\section*{Thickness and absorption factor for asymmetric reflection}

\subsection*{Premises and conventions}

A polycrystalline film fills the slab $0\le z\le t$, where $z$ is the depth below its flat surface. A parallel, monochromatic X-ray beam of power $P_0$ arrives at the angle $a$ to the surface, and the diffracted beam leaves through the same surface at the angle $b$. Both angles are measured from the surface plane, not from its normal, and satisfy $0<a,b\le\pi/2$. The derivation uses the following premises.

\begin{enumerate}
\item The whole incident beam falls on the film. The film extends laterally without bound, so that no ray meets a side edge.
\item Rays are straight: refraction and reflection at the surface and at the lower interface are set to zero.
\item Scattering is elastic, and the film is homogeneous and isotropic in its attenuation. One linear attenuation coefficient $\mu>0$ therefore applies to the incident and the diffracted beam.
\item Diffraction is kinematic. Each volume element diffracts in proportion to the irradiance that reaches it, the powers from different elements add, and diffracted radiation is not diffracted again.
\item The detector accepts the full profile of one reflection from the whole illuminated volume, and the single exit angle $b$ represents this profile. The accepted power per unit volume and unit irradiance, before attenuation on the way out, is $Q$. It has the dimension of an inverse length and contains the structure factor, the polarization factor, the texture and the detector's acceptance. It does not depend on depth.
\item Power diffracted by the substrate is not counted.
\end{enumerate}

The reference sample is the limit $t\to\infty$ of the same material, with the same $Q$, $\mu$, $a$, $b$ and $P_0$.

\subsection*{Attenuation on the two paths}

Along a path of length $s$ the irradiance $J$ of a parallel beam obeys $\mathrm{d}J/\mathrm{d}s=-\mu J$, hence $J(s)=J(0)\,e^{-\mu s}$. A unit step along the incident ray increases the depth by $\sin a$, and a unit step along the diffracted ray reduces it by $\sin b$. The paths between the surface and the depth $z$ are therefore
\begin{equation}
s_{\mathrm{in}}=\frac{z}{\sin a},\qquad s_{\mathrm{out}}=\frac{z}{\sin b}.
\label{eq:paths}
\end{equation}
Radiation diffracted at depth $z$ carries the product of the two attenuation factors,
\begin{equation}
e^{-\mu s_{\mathrm{in}}}\,e^{-\mu s_{\mathrm{out}}}=e^{-\mu K z},\qquad
K=\frac{1}{\sin a}+\frac{1}{\sin b}.
\label{eq:K}
\end{equation}

\subsection*{Contribution of one layer}

Consider a thin tube of incident rays with cross-section $\mathrm{d}A$ perpendicular to the rays and irradiance $J_0$ at the surface. A plane parallel to the surface cuts this tube in the area $\mathrm{d}A/\sin a$. The layer between $z$ and $z+\mathrm{d}z$ thus contains the illuminated volume
\begin{equation}
\mathrm{d}V=\frac{\mathrm{d}A\,\mathrm{d}z}{\sin a}.
\label{eq:volume}
\end{equation}
By the definition of $Q$ and by \eqref{eq:K}, this volume sends the power $Q J_0 e^{-\mu Kz}\,\mathrm{d}V$ to the detector. Since the whole beam falls on the film, the integral of $J_0$ over the beam's cross-section is $P_0$, whatever the beam profile. The layer contributes
\begin{equation}
\mathrm{d}P=\frac{P_0Q}{\sin a}\,e^{-\mu Kz}\,\mathrm{d}z.
\label{eq:layer}
\end{equation}

\subsection*{Film, reference sample and their ratio}

The powers of the layers add, so that
\begin{equation}
P(t)=\frac{P_0Q}{\sin a}\int_0^t e^{-\mu Kz}\,\mathrm{d}z
=\frac{P_0Q}{\mu K\sin a}\left(1-e^{-\mu Kt}\right).
\label{eq:integral}
\end{equation}
From \eqref{eq:K},
\begin{equation}
K\sin a=1+\frac{\sin a}{\sin b}=\frac{\sin a+\sin b}{\sin b},
\end{equation}
and therefore
\begin{equation}
P(t)=\frac{P_0Q}{\mu}\,\frac{\sin b}{\sin a+\sin b}\left(1-e^{-\mu Kt}\right).
\label{eq:film}
\end{equation}
Because $\mu K>0$, the exponential vanishes as $t\to\infty$, and the reference sample gives
\begin{equation}
P_\infty=\frac{P_0Q}{\mu}\,\frac{\sin b}{\sin a+\sin b}.
\label{eq:inf}
\end{equation}
Division of \eqref{eq:film} by \eqref{eq:inf} cancels $P_0$, $Q$ and the geometrical prefactor:
\begin{equation}
\boxed{\;G\equiv\frac{P(t)}{P_\infty}
=1-\exp\!\left[-\mu t\left(\frac{1}{\sin a}+\frac{1}{\sin b}\right)\right]\;}
\label{eq:G}
\end{equation}
In the symmetric geometry $a=b=\theta$, where $\theta$ is the Bragg angle, $K=2/\sin\theta$ and
\begin{equation}
G_{\mathrm{sym}}=1-\exp\!\left(-\frac{2\mu t}{\sin\theta}\right),\qquad
P_{\infty,\mathrm{sym}}=\frac{P_0Q}{2\mu}.
\label{eq:sym}
\end{equation}

\subsection*{Separation of thickness and absorption}

With $x=\mu Kt$, equation \eqref{eq:integral} can be written as
\begin{equation}
P(t)=P_0Q\,\frac{t}{\sin a}\,A(x),\qquad A(x)=\frac{1-e^{-x}}{x}.
\label{eq:A}
\end{equation}
The factor $t/\sin a$ is the incident path through the film. The factor $A$ describes absorption and tends to 1 as $x\to0$. To bound it, note that $1-y<e^{-y}<1$ for $y>0$. Integration from 0 to $x$ gives
\begin{equation}
x-\frac{x^2}{2}<1-e^{-x}<x,\qquad\text{hence}\qquad 1-\frac{x}{2}<A(x)<1 .
\label{eq:bounds}
\end{equation}
The linear estimate $G\approx x$ thus lies above $G$, by less than $x^2/2$.

\subsection*{Effect of asymmetry at a fixed Bragg angle}

Let the incident beam, the diffracted beam and the surface normal lie in one plane, with the beams on opposite sides of the normal. The ray is then deflected by $a+b=2\theta$, and the two angles can be written as
\begin{equation}
a=\theta+\psi,\qquad b=\theta-\psi,\qquad |\psi|<\theta,\qquad \theta+|\psi|\le\frac{\pi}{2}.
\end{equation}
The sum and the product of the sines are
\begin{equation}
\sin a+\sin b=2\sin\theta\cos\psi,\qquad
\sin a\,\sin b=\cos^2\psi-\cos^2\theta,
\end{equation}
so that, with $q=\cos\psi$,
\begin{equation}
K=\frac{2q\sin\theta}{q^2-\cos^2\theta},\qquad
\frac{\partial K}{\partial q}=-\frac{2\sin\theta\,(q^2+\cos^2\theta)}{(q^2-\cos^2\theta)^2}<0 .
\label{eq:tilt}
\end{equation}
Hence $K$ is smallest at $q=1$, that is, at $\psi=0$. For given $\theta$, $\mu$ and $t$, the symmetric geometry gives the smallest fraction $G$ within this coplanar family.

The reference power also changes with $\psi$. Since $\sin b=\sin\theta\cos\psi-\cos\theta\sin\psi$, equation \eqref{eq:inf} becomes
\begin{equation}
P_\infty=\frac{P_0Q}{2\mu}\left(1-\tan\psi\cot\theta\right).
\label{eq:tiltinf}
\end{equation}
A comparison of powers measured at different $\psi$ therefore requires the product of \eqref{eq:tiltinf} and $G$. The texture enters this product through $Q$, which may differ from one value of $\psi$ to another.

\subsection*{Numerical illustration}

A model metal film represents a copper film of thickness $t=100\,\mathrm{nm}$ in symmetric geometry. The Bragg angle is set to $\theta=20^\circ$, and the attenuation coefficient is assumed to be $\mu=500\,\mathrm{cm^{-1}}$. The exponent in \eqref{eq:sym} is
\begin{equation}
x=\frac{2\mu t}{\sin\theta}=0.02924,
\end{equation}
and the film diffracts the fraction
\begin{equation}
G_{\mathrm{sym}}=1-e^{-x}=0.02881
\end{equation}
of the power from the infinitely thick sample, or $2.88\,\%$. The absorption factor is $A=0.9855$. Setting $G_{\mathrm{sym}}=1/2$ in \eqref{eq:sym} gives the thickness $t_{1/2}=\sin\theta\,\ln2/(2\mu)$, which is $23.7$ times the thickness of this film. These values belong to the model with the assumed $\mu$.

The plot below shows $G_{\mathrm{sym}}$ and its linear estimate $x$ against the film thickness, with $\theta=20^\circ$ and $\mu=500\,\mathrm{cm^{-1}}$ held fixed. The two nearly coincide for thin films and separate as absorption makes the contribution of deeper layers smaller. At $t_{1/2}$, where the film diffracts half the power of the thick sample, the linear estimate already gives 0.693.

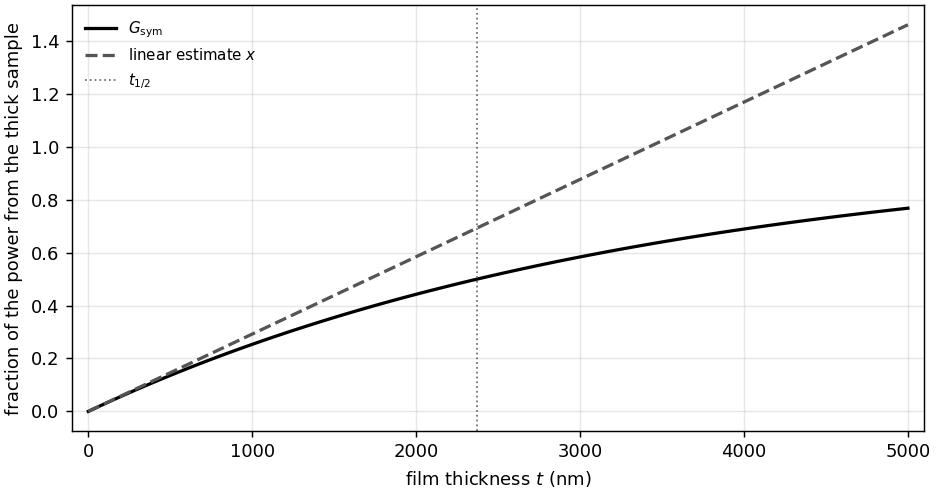

